Ion damage makes a hafnia film etch fast at the top and more slowly further down. In this synthetic example, with illustrative rates, the depth is read every 0.125 min with a random error of 0.05 nm, and a straight line is fitted over a short time window. Each curve shows how the fitted slope would scatter over many repeated runs. All four windows begin or end at 2.0 min, yet none of them gives the etch rate at that moment. Together they do.

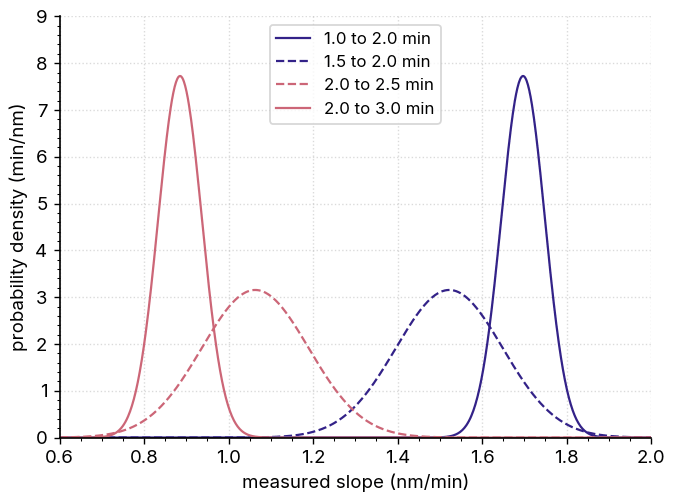

Pair the curves by line style, one window before 2.0 min and one after, and read the distance between the two peaks and their common height.

| Pair | Window length (min) | Peak separation (nm/min) | Peak height (min/nm) |
|---|---|---|---|
| dashed | 0.5 | 0.46 ± 0.02 | 3.2 ± 0.1 |
| solid | 1.0 | 0.81 ± 0.02 | 7.7 ± 0.1 |

**The rate at 2.0 min.** A fitted slope is a weighted average of the rates in its window, and paired windows have mirror-image weights about 2.0 min. If the rate falls by equal amounts over matching times before and after 2.0 min, the wanted rate is therefore halfway between the peaks. The dashed curves mark this point themselves: being equally wide and high, they cross there, at a height of about 0.6. Read the slope below that crossing and call it $r$.

The midpoint of the solid peaks tests this balance. A fall that slackened steadily throughout would shift it about four times as far as the dashed midpoint. To reading precision, the two midpoints agree.

**The scatter.** For a Gaussian, the standard deviation is 0.40 divided by the peak height: about 0.13 nm/min for a dashed curve and 0.05 nm/min for a solid one. Taken singly, the long windows are more repeatable but centred further from $r$. Averaging a pair cancels most of that offset, so the long windows can keep their smaller scatter without paying for it in bias.

**The slowing.** The middles of the paired windows are one window length apart in time. Dividing separation by length gives an average loss of rate per minute:

$$\frac{0.46}{0.5}=0.92,\qquad \frac{0.81}{1.0}=0.81\ \text{nm/min}^2.$$

Doubling the window doesn't quite double the separation. The slowing is therefore strongest near 2.0 min, and the longer windows dilute it with gentler stretches on either side.

**The change with depth.** In this model the rate depends on depth alone. During one minute at rate $r$, the surface would advance by $r$ nanometres, so the loss of rate per nanometre is the loss per minute divided by $r$. Put your reading from the dashed crossing into

$$\left|\frac{dr}{dz}\right|\approx\frac{0.92\ \text{nm/min}^2}{r},$$

where $z$ is the etched depth. The result should be close to 0.7 nm/min per nanometre. It is probably a little low, since even the half-minute windows dilute the slowing somewhat.